Why transconductance overestimates a mobility that rises with gate voltage

Two formulas turn the slope of a transfer curve into a mobility. Both are derived for a constant mobility. This guide derives what they return when the mobility follows a power law in the gate overdrive. Pause at each "Predict" and answer before reading on.

1. Premises and symbols

The device is an n-channel thin-film transistor with channel width W, channel length L and gate capacitance per area C. The source is at zero potential, the gate at V_G and the drain at V_D > 0. The channel potential V(x) runs from V(0) = 0 at the source to V(L) = V_D at the drain. The gate overdrive is S = V_G − V_T, with a constant threshold voltage V_T and S > 0.

(a) Gradual channel: the mobile sheet charge at x has magnitude Q = C s, where s = S − V(x) ≥ 0 is the local overdrive.

(b) The current is pure drift. There is no contact resistance and no gate leakage, and the state is steady.

(c) The mobility depends on the local charge through the local overdrive: μ(s) = K s^g, with constants K > 0 and g > 0.

(d) For V_D > S the drain current keeps the value it has at V_D = S.

The mobility to be recovered is the one at the source end, μ(S) = K S^g = K (V_G − V_T)^g. Section 3 shows that it is also the effective mobility obtained from the drain conductance at small V_D.

2. The drain current

Predict: the charge and the mobility both fall toward the drain. Which quantity stays the same along the channel?

It is the current, because the state is steady and nothing leaks out. Counted positive into the drain, it is width times sheet charge times drift speed:

I_D = W · C s · K s^g · dV/dx = W C K (S − V)^(1+g) dV/dx.

Integrate over x from 0 to L. The left side gives I_D L, and on the right dx · dV/dx becomes dV:

I_D L = W C K ∫ from 0 to V_D of (S − V)^(1+g) dV.

Substitute s = S − V, so that dV = −ds. The limits become S and S − V_D, and the minus sign exchanges them. For 0 < V_D ≤ S this gives

I_D = (W/L) C K [S^(2+g) − (S − V_D)^(2+g)] / (2 + g).   (1)

3. The effective mobility at small drain voltage

As V_D → 0, the mean of (S − V)^(1+g) over the interval from 0 to V_D tends to its value at V = 0. Hence

I_D / V_D → (W/L) C K S^(1+g).

The effective mobility is defined by μ_eff = L I_D / (W C S V_D) in this limit. It equals K S^g, which is μ(S). The drain conductance therefore returns the intended mobility.

4. The two extraction formulas

Set g = 0 in (1) and write μ₀ for the constant mobility K:

I_D = (W/L) C μ₀ (S V_D − V_D²/2).

The transconductance g_m = ∂I_D/∂V_G, taken at fixed V_D, is then (W/L) C μ₀ V_D. Solving for the mobility gives the linear-regime formula:

μ_lin = L g_m / (W C V_D).   (2)

At V_D = S the same current is (W/L) C μ₀ S² / 2, and by premise (d) it stays there for larger V_D. Its square root has the slope m = ∂√I_D/∂V_G = √[(W/L) C μ₀ / 2]. Solving for the mobility gives the saturation formula:

μ_sat = 2 (L/W) m² / C.   (3)

Now apply (2) and (3) to a device with g > 0.

5. What the linear formula returns

Predict: at small V_D the current is proportional to μ(S) · S. How many terms does its derivative with respect to S have?

It has two, by the product rule: μ + S dμ/dS. For the power law, S dμ/dS = g μ, so the sum is (1 + g) μ. Formula (2) assigns the whole slope to the first term.

The same result follows from (1) without first dropping higher powers of V_D. Since V_T is constant, ∂/∂V_G = ∂/∂S, and

g_m = (W/L) C K [S^(1+g) − (S − V_D)^(1+g)].   (4)

Insert this into (2):

μ_lin = K [S^(1+g) − (S − V_D)^(1+g)] / V_D.   (5)

As V_D → 0, the difference quotient becomes the derivative of S^(1+g), so

μ_lin → (1 + g) K S^g = (1 + g) μ(S).   (6)

Predict: at a finite V_D < S, does (5) lie above or below this limit?

Write the bracket in (5) as the integral of (1 + g) s^g from S − V_D to S. Then μ_lin is (1 + g) times the mean of K s^g over that interval. Because g > 0, K s^g is largest at s = S, so the mean is smaller than μ(S). The finite-V_D result lies below (1 + g) μ(S).

6. What the saturation formula returns

Let V_D ≥ S throughout the gate sweep. Setting V_D = S in (1) removes the second term in the bracket:

I_D = W C K S^(2+g) / [L (2 + g)].   (7)

Predict: which power of S does √I_D follow?

It is half of 2 + g, namely 1 + g/2. Differentiation brings this exponent down as a factor:

m = (1 + g/2) √(W C K / [L (2 + g)]) · S^(g/2).

Square the slope and insert it into (3). The factors W, L and C cancel:

μ_sat = 2 (1 + g/2)² K S^g / (2 + g).

Since 2 + g = 2 (1 + g/2), one factor of 1 + g/2 cancels:

μ_sat = (1 + g/2) K S^g = (1 + g/2) μ(S).   (8)

Predict: would the factor be the same if the extracted value were compared with a channel-averaged mobility?

Define an average μ_av by writing the saturation current as I_D = (W/L) C μ_av S² / 2. Comparison with (7) gives

μ_av = K S^g / (1 + g/2) = μ(S) / (1 + g/2).

Relative to μ_av, the extracted value is therefore too large by (1 + g/2)². The factor 1 + g/2 in (8) refers to the source-end mobility μ(S), the same reference as in (6).

7. Numerical illustration

Take a model IGZO transistor with g = 0.4, measured in the linear regime at V_D = 0.1 V. The remaining parameters are assumed: V_T = 1 V, V_G = 11 V, W/L = 5, C = 35 nF/cm², and a mobility of 4 cm²/(V s) at a local overdrive of 1 V. The last value fixes K, so the results belong to this model.

Step 1. The overdrive is S = V_G − V_T = 10 V. It exceeds V_D, so (1) applies.

Step 2. The source-end mobility is

μ(S) = 4 · (S / 1 V)^g = 10.05 cm²/(V s).

Step 3. Equation (4) gives the transconductance that the model device shows:

g_m = 245.7 nA/V.

Predict: what mobility will formula (2) report, and by what factor will it exceed μ(S)?

Step 4. Formula (2) gives

μ_lin = L g_m / (W C V_D) = 14.04 cm²/(V s).

The ratio μ_lin/μ(S) is 1.397, just below the small-V_D limit 1 + g = 1.4, as section 5 requires.

Step 5. For a separate sweep of the same model with V_D ≥ S, equation (8) gives the factor 1 + g/2 = 1.2. At the same overdrive, the saturation formula would return 12.06 cm²/(V s).

Both extracted values exceed μ(S), and the linear one exceeds it by more. Dividing μ_lin by 1 + g gives 10.03 cm²/(V s), which lies 0.20 percent below the source-end mobility.

Steps 4 and 5, repeated at each gate voltage, give the two extracted mobilities plotted here with the source-end mobility μ(S), for g = 0.4 and V_T = 1 V; the linear curve is for V_D = 0.1 V and the saturation curve for a separate sweep with V_D ≥ S. Both extracted curves lie above μ(S) throughout, the linear one highest, and their distance from it in cm²/(V s) grows with V_G.

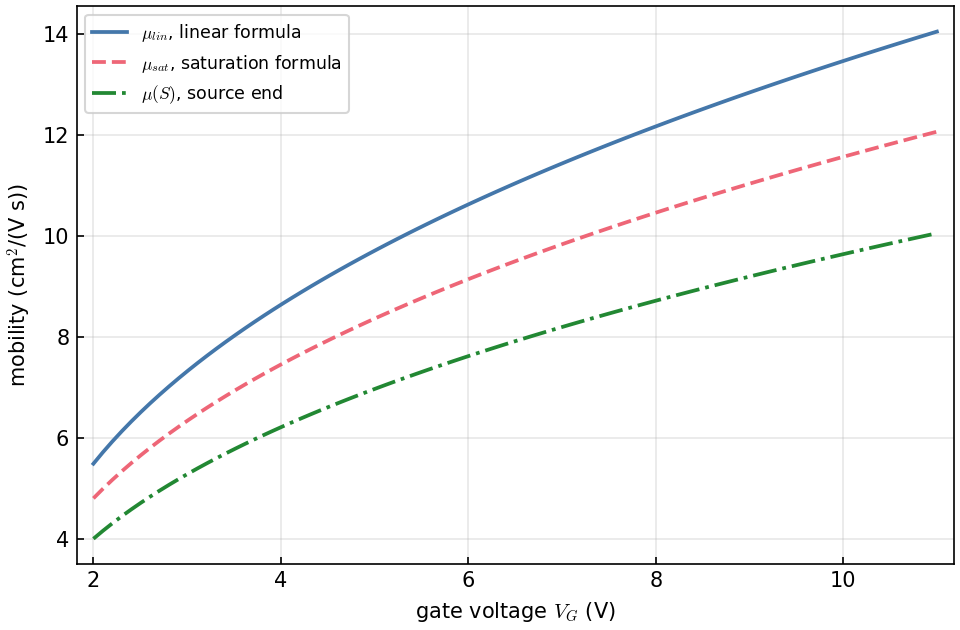

